# Does the streaming limit give the drift velocity in a GaN channel at high field?

**Question**

I model a dilute AlGaN/GaN electron gas at 20 K in a field of magnitude $F$ = 100 kV/cm along the channel. My assumed parameters are an effective mass of 0.2 electron masses, an optical-phonon energy $\hbar\omega$ of 90 meV and a delay $\tau$ of 10 fs between reaching $\hbar\omega$ and emitting a phonon.

The rules of the model are:

- Electrons are independent, in one parabolic subband, and move along the line of the field.
- Phonon emission is the one scattering process.
- Each emission removes $\hbar\omega$. The electron keeps the rest of its energy and leaves forwards or backwards with equal probability.

What are the drift velocity and the mean kinetic energy? May I use the streaming-motion formulas $\sqrt{\hbar\omega/2m}$ and $\hbar\omega/3$?

---

**Answer**

Not at this field. The streaming formulas require emission at the threshold itself, and your electrons go well past it. Below, $e>0$, and momentum $p$ is positive along the electric force, so $\dot p=eF$. The equilibrium Bose occupation of your phonon is 2.1 × 10⁻²³, and the model sets it to zero, which removes absorption.

## Wrong attempt

> **This attempt is wrong for the stated field and delay.**
>
> 1. The electron reaches the phonon energy at $p_0=\sqrt{2m\hbar\omega}$.
> 2. It emits there and comes to rest, so $p$ sweeps uniformly from $0$ to $p_0$.
> 3. Averaging over the sweep gives
>
> $$v_s=\frac1{p_0}\int_0^{p_0}\frac pm\,dp=\frac{p_0}{2m}=\sqrt{\frac{\hbar\omega}{2m}},\qquad K_s=\frac1{p_0}\int_0^{p_0}\frac{p^2}{2m}\,dp=\frac{\hbar\omega}{3}.$$
>
> 4. Hence the drift velocity is 199 km/s and the mean kinetic energy is 30 meV, whatever the field.

## The symptom: energy does not balance

During the delay the electron gains a further momentum $eF\tau$, so it emits at

$$p_1=p_0+eF\tau=p_0(1+x),\qquad x=\frac{eF\tau}{p_0}.$$

Here $x$ = 0.221. After emission the momentum is $+q$ or $-q$ with equal probability, so an emission removes $p_1$ on average. The force must restore this, which makes the mean time between emissions $p_1/(eF)$.

At the claimed velocity, the field would supply in that time

$$eFv_s\,\frac{p_1}{eF}=\hbar\omega(1+x),$$

or 110 meV. One phonon removes 90 meV. The surplus would accumulate flight after flight, so $v_s$ cannot be the steady drift velocity.

## The faulty line

Line 2 is at fault. It sets the emission momentum to $p_0$ and the restart momentum to zero. Both hold for $x\to0$. Here the electron emits at an energy 44.2 meV above the threshold and keeps that excess.

## Mended derivation

Energy conservation at emission fixes the restart momentum:

$$\frac{q^2}{2m}=\frac{p_1^2}{2m}-\hbar\omega,\qquad q=p_0\sqrt{(1+x)^2-1}.$$

For $x<\sqrt2-1$ we have $q<p_0$. Each flight then starts below the threshold, even when it starts backwards, and ends at $p_1$. Your value of $x$ meets this condition.

**Drift velocity.** For a start at $\pm q$, the duration and displacement of a flight are

$$t_\pm=\frac{p_1\mp q}{eF},\qquad d_\pm=\frac{p_1^2-q^2}{2meF}=\frac{\hbar\omega}{eF}.$$

The long-time average velocity is the mean displacement divided by the mean duration, $p_1/(eF)$:

$$\boxed{v=\frac{\hbar\omega}{p_1}=\frac{1}{1+x}\sqrt{\frac{\hbar\omega}{2m}}}$$

**Mean kinetic energy.** The time integral of the kinetic energy over one flight is

$$\int_{\pm q}^{p_1}\frac{p^2}{2m}\,\frac{dp}{eF}=\frac{p_1^3\mp q^3}{6meF}.$$

The $q^3$ terms cancel in the mean over the two starts. Dividing by the mean duration gives

$$\boxed{K=\frac{p_1^2}{6m}=\frac{\hbar\omega}{3}(1+x)^2}$$

The energy balance now closes, because $eFv\,p_1/(eF)=\hbar\omega$. As $x\to0$, both streaming formulas return, and the field drops out of them. At fixed nonzero $\tau$, raising the field lowers $v$ and raises $K$, within $x<\sqrt2-1$.

This last step, from the streaming limit to higher fields, is plotted as $v/v_s$ and $K/K_s$ against $F$, with the mass held at 0.2 electron masses, the phonon energy at 90 meV and the delay at 10 fs. Both ratios start at 1 and move apart as the field rises, the energy faster than the velocity. At your field they have reached 0.819 for the velocity and 1.49 for the energy.

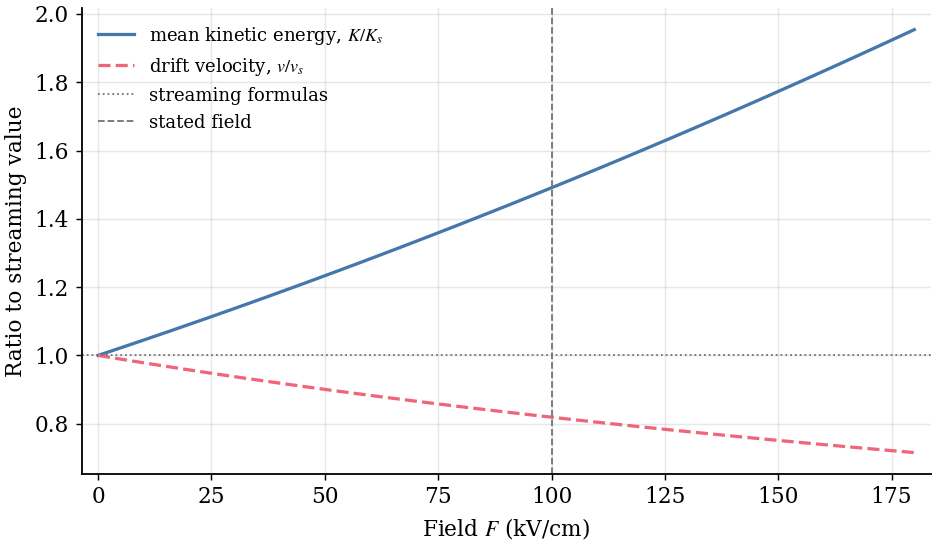

## Size of the error

| Quantity | Wrong attempt | Mended result | Error of the attempt |
|---|---:|---:|---:|
| Drift velocity (km/s) | 199 | 163 | 22.1 % too high |
| Mean kinetic energy (meV) | 30 | 44.7 | 32.9 % too low |

The relative velocity error is $v_s/v-1=x$. To keep it to 5 %, the field in this model may be at most

$$F=\frac{p_0}{e\tau}\,x_{\max},\qquad x_{\max}=\frac{v_s}{v}-1,$$

which is 22.6 kV/cm. At that field the streaming formula still puts the mean kinetic energy 9.30 % too low. These values belong to the model with your assumed mass, phonon energy and delay.